# Minimum time for metal-safe selective oxide growth

## 1. Premises and result

**Growth.** Steam oxidises bare silicon by the linear-parabolic (Deal–Grove) law

$$\frac{dx}{dt}=\frac{b\,p_w}{A+2x},\qquad x(0)=0,$$

- $x$: oxide thickness; $t$: time; $p_w$: partial pressure of H₂O.
- $A$ (a length) and $b$ are constants at fixed temperature. The parabolic constant is $B=b\,p_w$.
- The law is planar. Beside a corner, $x$ means the thickness on the flat flank; curvature and stress are left out.
- The rate law has no back reaction.

**Gas.** An ideal mixture of H₂O and H₂ has constant total pressure $P=p_w+p_h$. Its ratio is $r=p_w/p_h$. Growth does not change the composition.

**Metal.** The metal M stays unoxidised if $r<R_c$. For the reaction

$$\mathrm{M}+n\,\mathrm{H_2O}\rightleftharpoons \mathrm{MO}_n+n\,\mathrm{H_2}$$

with pure condensed phases, the reaction free energy is $\Delta G^\circ-nRT\ln r$. It is negative, and M oxidises, when $r$ exceeds

$$R_c=e^{g/RT},\qquad g=\Delta G^\circ/n .$$

Both sides carry $n$ moles of gas, so $P$ cancels from $R_c$. If several oxides can form, $R_c$ is the lowest of their thresholds.

**Derivation.** From $p_w=r(P-p_w)$,

$$p_w=\frac{r}{1+r}\,P .$$

This rises with $r$, so $r<R_c$ means

$$p_w<p_c=\frac{R_c}{1+R_c}\,P .$$

Separate the rate law and integrate:

$$x^2+Ax=b\int_0^t p_w\,dt'<b\,p_c\,t .$$

Hence

$$\boxed{\,t>t_{\min}=\frac{(x^2+Ax)(1+R_c)}{b\,P\,R_c}\,}$$

- The integral form covers a gas whose composition changes during the run, provided $r<R_c$ at each instant.
- The inequality is strict. Times above $t_{\min}$ are reached by constant $r$ below $R_c$; as $r\to R_c$ the time tends to $t_{\min}$.

**Model for the numbers.** An edge oxide of 10 nm grows beside a metal line at 950 °C and $P=$ 100 kPa. Assumed parameters:

- $A=$ 400 nm,
- $b=$ 1 nm²/(s kPa),
- $R_c=$ 0.5, which stands in for the tungsten threshold.

The times below are therefore the model's. Its bound is $t_{\min}=$ 123 s.

## 2. Dimensional analysis

Take length, time and pressure as base dimensions.

| Quantity | Dimension |
|---|---|
| $x,\ A$ | length |
| $t$ | time |
| $P$ | pressure |
| $b$ | length² / (time · pressure) |
| $R_c$ | 1 |

Six quantities, three independent dimensions: three groups,

$$\tau=\frac{bPt_{\min}}{A^2},\qquad \xi=\frac{x}{A},\qquad R_c .$$

So $\tau=F(\xi,R_c)$. The pressure dimension sits in $b$ and $P$ alone, so they enter as the product $bP$. Dimensions do not fix $F$; the rate law does:

$$F=(\xi+\xi^2)\left(1+\frac1{R_c}\right).$$

Consequences:

- $F$ is a thickness factor times a gas factor. The crossover in $\xi$ does not depend on $R_c$, and the crossover in $R_c$ does not depend on $\xi$.
- The unit of time is $A^2/(bP)$, in the model 1600 s.
- Scaling $x$ and $A$ by $\lambda$ and $bP$ by $\lambda^2$ leaves $t_{\min}$ unchanged.

Write $G=1+1/R_c$ for the gas factor, and

$$t_0=\frac{x^2+Ax}{bP},\qquad t_{\min}=G\,t_0 .$$

$t_0$ is the growth time in pure steam at pressure $P$.

## 3. Thickness $x$

**Thin, $x\ll A$.**

$$t_{\min}=\frac{G\,A x}{bP}\left(1+\frac{x}{A}\right).$$

The leading term is linear in $x$: the interface reaction sets the time.

**Thick, $x\gg A$.**

$$t_{\min}=\frac{G\,x^2}{bP}\left(1+\frac{A}{x}\right).$$

The leading term is parabolic: diffusion through the oxide sets the time.

In both forms the first correction completes the expression, since the thickness factor has two terms.

**Crossover.** The two terms are equal at $x=A$. The local exponent

$$\frac{d\ln t_{\min}}{d\ln x}=\frac{1+2\xi}{1+\xi}$$

rises from 1 to 2 and equals $3/2$ there.

**Model.** $\xi=$ 0.0250, so the film is on the thin side. The local exponent is 1.02. The linear term alone gives 120 s. It falls short of $t_{\min}$ by the fraction $\xi/(1+\xi)$, here 2.44 %.

## 4. Kinetic constants $A$ and $b$

**Vary $A$ at fixed $b$.**

- $A\ll x$: $t_{\min}=(Gx^2/bP)(1+A/x)$. The time has a floor $Gx^2/(bP)$, in the model 3 s.
- $A\gg x$: $t_{\min}=(GAx/bP)(1+x/A)$. The time grows in proportion to $A$.
- Crossover: $A=x$.

**Vary $b$ at fixed $A$.** Then $t_{\min}\propto1/b$ throughout, with no crossover. Both the linear constant $B/A$ and the parabolic constant $B$ scale with $b$.

**Vary $b$ at fixed $k=b/A$.** This changes diffusion and leaves the interface reaction alone:

$$t_{\min}=\frac{G}{P}\left(\frac{x}{k}+\frac{x^2}{b}\right).$$

- $b\gg kx$: $t_{\min}=\dfrac{Gx}{kP}\left(1+\dfrac{kx}{b}\right)$. Faster diffusion gives no further gain beyond the floor $Gx/(kP)$.
- $b\ll kx$: $t_{\min}=\dfrac{Gx^2}{bP}\left(1+\dfrac{b}{kx}\right)$.
- Crossover: $b=kx$, in the model 0.0250 nm²/(s kPa).

The statement "$t_{\min}$ scales as $1/b$" thus needs the quantity held fixed to be named.

## 5. Metal threshold $R_c$

**Sensitive metal, $R_c\ll1$.**

$$t_{\min}=\frac{t_0}{R_c}(1+R_c).$$

The allowed steam pressure is $p_c=PR_c(1-R_c+\dots)$, so the time diverges as $1/R_c$.

**Tolerant metal, $R_c\gg1$.**

$$t_{\min}=t_0\left(1+\frac1{R_c}\right).$$

The time tends to the pure-steam value $t_0$, in the model 41 s.

**Crossover.** At $R_c=1$ the gas factor is 2: half the gas may be steam. The local exponent is

$$\frac{d\ln t_{\min}}{d\ln R_c}=-\frac1{1+R_c},$$

in the model −0.667.

$R_c$ is varied in the figure, which shows $t_{\min}$ and its two leading forms at fixed $x=$ 10 nm, $A=$ 400 nm, $b=$ 1 nm²/(s kPa) and $P=$ 100 kPa. The bound follows $t_0/R_c$ for a sensitive metal and levels off at $t_0$ for a tolerant one. The leading forms meet at $R_c=1$, where the bound is twice their common value.

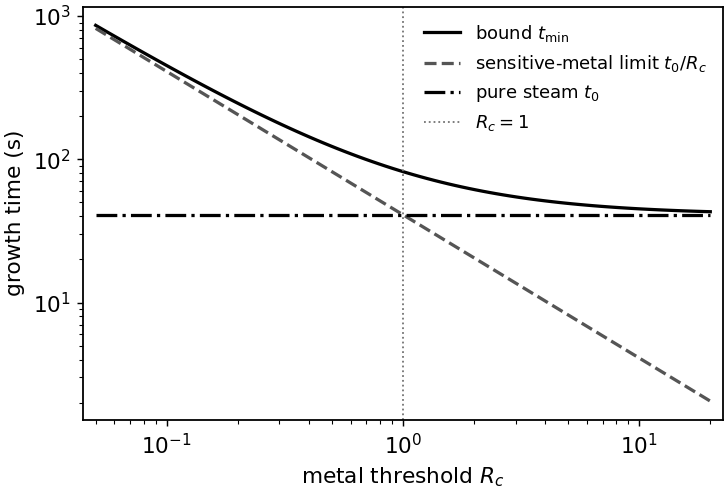

**In terms of free energy.** With $R_c=e^{g/RT}$,

$$G=1+e^{-g/RT}.$$

- $g\gg RT$: $G\to1$, with an exponentially small correction.
- $g\ll-RT$: $G\approx e^{-g/RT}$, with relative correction $e^{g/RT}$.
- Crossover: $g=0$.

Lower $g$ by $\delta$ at fixed $T$, $A$ and $b$. The threshold becomes $R_ce^{-\delta/RT}$, and

$$\frac{t_{\min}'}{t_{\min}}=\frac{R_c+e^{\delta/RT}}{1+R_c}
=1+\frac{\delta}{RT(1+R_c)}+\dots$$

At 950 °C, $RT=$ 10.2 kJ/mol. An assumed $\delta=$ 1 kJ/mol lengthens the model's bound by 6.89 %.

## 6. Pressure $P$ and inert dilution

**Pressure.** At fixed $x$ and $R_c$, $t_{\min}\propto1/P$ throughout. There is no crossover, because $A$ and $R_c$ do not depend on $P$. A time budget $t_b$ therefore demands

$$P>P\,\frac{t_{\min}}{t_b}\bigg|_{\text{any reference }P}=\frac{G(x^2+Ax)}{b\,t_b}.$$

For $t_b=$ 60 s the model needs more than 205 kPa.

**Threshold needed instead.** At fixed $P$, solve $t_b>t_0(1+1/R_c)$:

$$R_c>\frac{t_0}{t_b-t_0}\qquad(t_b>t_0).$$

For $t_b\le t_0$ no finite threshold suffices. The same budget at 100 kPa needs $R_c>$ 2.16.

**Dilution.** Let an inert gas take the fraction $y$ of $P$. Then $p_w+p_h=(1-y)P$, while the safe ratio is still $R_c$. The bound becomes

$$t_{\min}(y)=\frac{t_{\min}(0)}{1-y}.$$

- $y\ll1$: factor $1+y+\dots$
- $y\to1$: the time diverges as the inverse of the active fraction $1-y$.
- Crossover: $y=1/2$, where the added time equals the undiluted time.

Inert gas lowers the steam pressure without making the metal safer, since it leaves $r$ unchanged.

## 7. Safety margin

Run at constant $r=sR_c$ with $0<s<1$. The growth time is $t_s=t_0[1+1/(sR_c)]$, so

$$\frac{t_s}{t_{\min}}=\frac{1}{s(1+R_c)}+\frac{R_c}{1+R_c}
=1+\frac{1-s}{s(1+R_c)} .$$

- Small margin, $1-s\ll1$: $t_s/t_{\min}=1+\dfrac{1-s}{1+R_c}+\dots$
- Large margin, $s\ll1$ and $sR_c\ll1$: $t_s/t_{\min}=\dfrac{1}{s(1+R_c)}(1+sR_c)$.
- Crossover: the two terms of the sum are equal at $s=1/R_c$. This lies in the allowed range if $R_c>1$.

For $R_c\gg1$ and $1/R_c\ll s<1$ the gas is mostly steam and the margin costs little time: the excess is below $1/(sR_c)$. The model has $R_c<1$, so the $1/s$ term is the larger one at every margin. At $s=$ 0.8 its growth time is 144 s.

## 8. Gas ramp

Let steam enter with time constant $t_r$ at constant $P$:

$$p_w(t)=p_c\left(1-e^{-t/t_r}\right).$$

The metal is safe at each finite time. Integration gives

$$t-t_r\left(1-e^{-t/t_r}\right)=t_{\min}.$$

With $u=t/t_r$ and $m=t_{\min}/t_r$ this reads $u-1+e^{-u}=m$.

**Fast ramp, $m\gg1$.** $u=m+1-e^{-u}$, so

$$t=t_{\min}+t_r$$

up to a term exponentially small in $m$. The ramp adds one time constant.

**Slow ramp, $m\ll1$.** Expand to third order: $u^2/2-u^3/6+\dots=m$. Inverting,

$$t=\sqrt{2t_rt_{\min}}\left(1+\frac16\sqrt{\frac{2t_{\min}}{t_r}}+\dots\right).$$

**Crossover.** The leading forms $t_{\min}$ and $\sqrt{2t_rt_{\min}}$ meet at $t_{\min}=2t_r$.

**Model.** An assumed $t_r=$ 10 s lies on the fast side. The growth time is 133 s.

## 9. Largest safe thickness in a fixed time

Invert the bound. In time $t$ the oxide stays below

$$x_{\max}=\frac A2\left(\sqrt{1+4\theta}-1\right),\qquad
\theta=\frac{bPt}{A^2}\,\frac{R_c}{1+R_c}.$$

Time, pressure and $b$ enter through the one group $\theta$ at fixed $A$ and $R_c$.

- $\theta\ll1$: $x_{\max}=A\theta(1-\theta+\dots)$. Thickness is proportional to $P$ and to $t$.
- $\theta\gg1$: $x_{\max}=A\left(\sqrt\theta-\dfrac12+\dfrac1{8\sqrt\theta}+\dots\right)$. Thickness goes as the square root of each.

**Two crossover marks.** The leading forms $A\theta$ and $A\sqrt\theta$ meet at $\theta=1$, where $x_{\max}=A(\sqrt5-1)/2$. The linear and parabolic terms of the growth law are equal at $x_{\max}=A$, where $\theta=2$. The marks differ by a factor 2 in time or pressure.

**Pressure at the first mark.**

$$P_\times=\frac{A^2}{b\,t}\left(1+\frac1{R_c}\right).$$

**Threshold as the variable.** As $R_c\to\infty$, $\theta$ tends to $bPt/A^2$. If this is below 1, no threshold brings the film to the first mark.

**Model.** In 60 s at 100 kPa:

- $x_{\max}=$ 4.94 nm,
- $P_\times=$ 8 MPa,
- $bPt/A^2=$ 0.0375, below 1, so the film stays short of the mark for any $R_c$.

## 10. Summary

| Varied | Held | Small side | Large side | Crossover |
|---|---|---|---|---|
| $x$ | $A,b,P,R_c$ | $t_{\min}\propto x$ | $t_{\min}\propto x^2$ | $x=A$ |
| $A$ | $x,b,P,R_c$ | constant | $t_{\min}\propto A$ | $A=x$ |
| $b$ | $x,A,P,R_c$ | $t_{\min}\propto1/b$ | $t_{\min}\propto1/b$ | none |
| $b$ | $x,k,P,R_c$ | $t_{\min}\propto1/b$ | constant | $b=kx$ |
| $R_c$ | $x,A,b,P$ | $t_{\min}\propto1/R_c$ | $t_0$ | $R_c=1$ |
| $P$ | $x,A,b,R_c$ | $t_{\min}\propto1/P$ | $t_{\min}\propto1/P$ | none |

| Model case, 10 nm at 950 °C | Time (s) |
|---|---|
| Pure steam, metal not protected | 41 |
| Metal-safe bound $t_{\min}$ | 123 |
| Bound with exponential gas ramp | 133 |
| Constant gas at $s=$ 0.8 | 144 |